# Square-root taper of the least-metal supply rail

## 1. Premises and conventions

- The rail has length $L$, fixed thickness $t$ and uniform resistivity $\rho$. Its sheet resistance is $R_s=\rho/t$. At fixed $t$, least metal means least plan area $A$.
- Conduction is steady and one-dimensional. The current fills each cross-section evenly, a piece $dx$ of width $w$ has resistance $R_s\,dx/w$, and a change of width adds no resistance of its own.
- The loads draw fixed currents, independent of the local voltage, into an ideal return.
- The coordinate $u$ is the distance from the far end in units of $L$. The far end is $u=0$ and the feed is $u=1$.
- The rail current $I(u)$ and the width $w(u)$ are positive for $u>0$. The potential therefore falls monotonically from the feed to the far end.
- The end-to-end drop $V$ is prescribed. No further limit is placed on width or current density.

Ohm's law and the geometry give

$$V=R_sL\int_0^1\frac{I(u)}{w(u)}\,du,\qquad A=L\int_0^1 w(u)\,du. \tag{1}$$

**Uniform load.** A total current $I_0$ is drawn evenly along the rail, so $I=I_0u$. The reference rail has constant width, and (1) fixes its width and area:

$$w_c=\frac{R_sI_0L}{2V},\qquad A_c=w_cL. \tag{2}$$

Define the reduced width $\omega=w/w_c$ and the area ratio $\eta=A/A_c$. The problem becomes

$$\text{minimise}\quad \eta=\int_0^1\omega\,du\quad\text{subject to}\quad 2\int_0^1\frac{u}{\omega}\,du=1. \tag{3}$$

## 2. Smallest model: two segments

With one segment the drop fixes the width. Two segments of constant width are the smallest model that leaves a choice.

Number the segments from the far end. Segment $k$ has length $\lambda_kL$, reduced width $\omega_k$ and mean current $I_0q_k^2$, with $q_k>0$. Because $I$ is linear in $u$, $q_k^2$ equals the value of $u$ at the segment's midpoint. By (3), the segment takes a share of the drop

$$y_k=\frac{2\lambda_kq_k^2}{\omega_k},\qquad y_1+y_2=1.$$

**Best widths at a given step position.** Put $b_k=\lambda_kq_k$, $y_1=y$ and $y_2=1-y$, with $0<y<1$. Eliminate the widths from $\eta=\lambda_1\omega_1+\lambda_2\omega_2$ and complete the square:

$$\eta=\frac{2b_1^2}{y}+\frac{2b_2^2}{1-y}=2(b_1+b_2)^2+\frac{2\left[(1-y)b_1-yb_2\right]^2}{y(1-y)}.$$

The last term is non-negative and vanishes at $y=b_1/(b_1+b_2)$. The minimum is thus

$$\omega_k=2Sq_k,\qquad \eta=2S^2,\qquad S=\sum_k\lambda_kq_k. \tag{4}$$

- Each width is proportional to the **square root of the segment's mean current**, wherever the step lies.
- Each segment takes the same share of the area as of the drop: $\lambda_k\omega_k/\eta=b_k/S=y_k$.

**Best step position.** Put the step at $u=s$. Then $\lambda_1=s$, $q_1^2=s/2$, $\lambda_2=1-s$ and $q_2^2=(1+s)/2$, and (4) gives

$$\sqrt{\eta}=s^{3/2}+(1-s)\sqrt{1+s}.$$

Equal halves, $s=1/2$, have a width ratio of $\sqrt3$ and $\eta=1/2+\sqrt3/4$. To find the best $s$, differentiate:

$$\frac{d\sqrt\eta}{ds}=\frac{3\sqrt{s(1+s)}-(1+3s)}{2\sqrt{1+s}}.$$

The numerator has the sign of $9s(1+s)-(1+3s)^2=3s-1$. The minimum therefore lies at $s=1/3$, where

$$q_1^2=\frac16,\quad q_2^2=\frac23,\qquad \omega_1=\frac59,\quad \omega_2=\frac{10}{9},\qquad \eta=\frac{25}{27}. \tag{5}$$

The two thirds of the rail next to the feed carry four times the mean current of the remaining third and are twice as wide. They take $4/5$ of the drop and $4/5$ of the metal.

## 3. General statement

Let $I(u)$ be any current profile allowed by the premises. Apply the Cauchy–Schwarz inequality to the functions $\sqrt w$ and $\sqrt{I/w}$ in (1):

$$AV=R_sL^2\int_0^1w\,du\int_0^1\frac Iw\,du\;\ge\;R_sL^2\left(\int_0^1\sqrt I\,du\right)^2.$$

Equality requires the two functions to be proportional, that is $w\propto\sqrt I$. Write $\langle\cdot\rangle$ for the average over $u$. Matching the prescribed drop gives

$$w(u)=\frac{R_sL}{V}\,\langle\sqrt I\rangle\sqrt{I(u)},\qquad A_{\min}=\frac{R_sL^2}{V}\,\langle\sqrt I\rangle^2. \tag{6}$$

A constant-width rail with the same drop needs the area $R_sL^2\langle I\rangle/V$, so

$$\eta_{\min}=\frac{\langle\sqrt I\rangle^2}{\langle I\rangle}=1-\frac{\left\langle\left(\sqrt I-\langle\sqrt I\rangle\right)^2\right\rangle}{\langle I\rangle}.$$

The fractional saving is the variance of $\sqrt I$ divided by the mean current. It vanishes for a single load at the far end, where $I$ is constant.

For the uniform load, $\langle\sqrt I\rangle=\tfrac23\sqrt{I_0}$ and $\langle I\rangle=\tfrac12I_0$. Hence

$$\boxed{\;w(u)=\tfrac43\,w_c\sqrt u,\qquad \eta_{\min}=\tfrac89\;} \tag{7}$$

The width goes to zero at the far end, but $I/w\propto\sqrt u$ stays finite, so the drop integral converges.

**Check with power laws.** For $\omega\propto u^p$ with $-1<p<2$, (3) gives

$$\eta(p)=\frac{2}{(1+p)(2-p)}.$$

This is least at $p=1/2$, where it equals $8/9$. The linear taper $p=1$, which has constant current density, gives $\eta=1$ and saves no metal over constant width.

## 4. From two segments to the continuous taper

Take $N$ segments with boundaries $0=u_0<u_1<\dots<u_N=1$. Then $\lambda_k=u_k-u_{k-1}$ and $q_k^2=(u_k+u_{k-1})/2$.

The drop across a segment of constant width depends on the current through its mean. Applying (6) to the staircase of mean currents therefore reproduces (4) for any $N$. The two-segment solution is the general law applied to a current with two levels.

It remains to minimise $S$ over the boundaries. Splitting a segment lowers $S$, because the square root is strictly concave. The minimum thus has no segment of zero length and is a stationary point:

$$\frac{\partial S}{\partial u_k}=\frac{q_{k+1}-q_k}{2}\left(\frac{u_k}{q_kq_{k+1}}-1\right)=0,\qquad k=1,\dots,N-1.$$

1. Since $q_{k+1}>q_k$, this requires $u_k=q_kq_{k+1}$. Setting $q_0=0$ extends the relation to $u_0=0$.
2. Substitution in $2q_k^2=u_k+u_{k-1}$ gives $q_{k+1}=2q_k-q_{k-1}$, so $q_k=kq_1$.
3. The condition $u_N=2q_N^2-q_{N-1}q_N=1$ gives $q_1^2=1/[N(N+1)]$.

The boundaries, the sum $S$ and the widths follow:

$$u_k=\frac{k(k+1)}{N(N+1)},\qquad S=\frac{2N+1}{3\sqrt{N(N+1)}},\qquad \omega_k=\frac{2(2N+1)\,k}{3N(N+1)}. \tag{8}$$

Lengths and widths both run as $1:2:\dots:N$ from the far end. The area ratio is

$$\eta_N=\frac{2(2N+1)^2}{9N(N+1)}=\frac89+\frac{2}{9N(N+1)}. \tag{9}$$

**Comparison with the general result.**

- $N=1$ gives the reference rail, and $N=2$ gives (5).
- Every finite $N$ lies above $8/9$, and $\eta_N\to8/9$ as $N\to\infty$.
- The fraction of the greatest possible saving, $1/9$, that is reached is $1-2/[N(N+1)]$. It is $2/3$ for two segments, $5/6$ for three and $9/10$ for four.
- At the segment midpoints the widths lie on the curve $\omega=2S\sqrt u$. This is the taper (7) multiplied by $3S/2$, a factor of 1.021 for two segments.

## 5. Numbers for a redistribution-layer trace

Model a copper trace of length 2 mm, fed with 0.5 A that is drawn uniformly along it. Assume a resistivity of 2.0 × 10⁻⁸ Ω m, a thickness of 5 µm and an allowed drop of 20 mV. The results below belong to this model line.

The sheet resistance is 0.00400 Ω per square. Equation (2) gives a reference width of 100 µm.

The best two-segment rail follows from (5):

- The feed segment is 1.33 mm long and 111 µm wide, and drops 16 mV.
- The far segment is 0.667 mm long and 55.6 µm wide, and drops 4 mV.

All rails in the table have the same total drop. The current density at the feed is $I_0/[t\,w(1)]$.

| Rail | Feed width (µm) | Area (mm²) | $\eta$ | Feed current density (A/cm²) |
|---|---|---|---|---|
| Constant width | 100 | 0.2000 | 1 | 1.00 × 10⁵ |
| Two equal halves | 118 | 0.1866 | 0.9330 | 8.45 × 10⁴ |
| Best two segments | 111 | 0.1852 | 0.9259 | 90000 |
| Best three segments | 117 | 0.1815 | 0.9074 | 8.57 × 10⁴ |
| Best four segments | 120 | 0.1800 | 0.9000 | 8.33 × 10⁴ |
| Square-root taper | 133 | 0.1778 | 0.8889 | 75000 |

The best single step saves 7.41 % of the metal. The continuous taper saves 11.1 % and lowers the current density at the feed to $3/4$ of the reference value.

The plot below shows the width $w(u)$ of four of these rails, each 2 mm long, fed with 0.5 A and dropping 20 mV. Compared with the constant width of 100 µm, the optimised rails are narrower at the far end, where the current is small, and wider near the feed. The steps straddle the square-root taper and follow it more closely with four segments than with two.

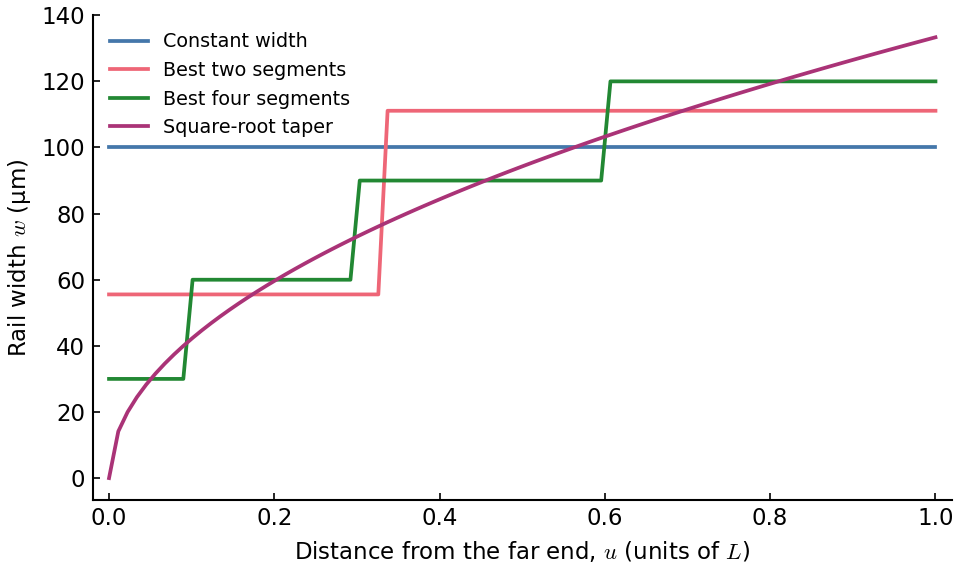

By (1), multiplying all widths by a common factor leaves the product $AV$ unchanged. The same shapes therefore minimise the drop at fixed area. With the full area $A_c$, the drop falls from 20 mV to 18.5 mV for the best two segments and to 17.8 mV for the square-root taper.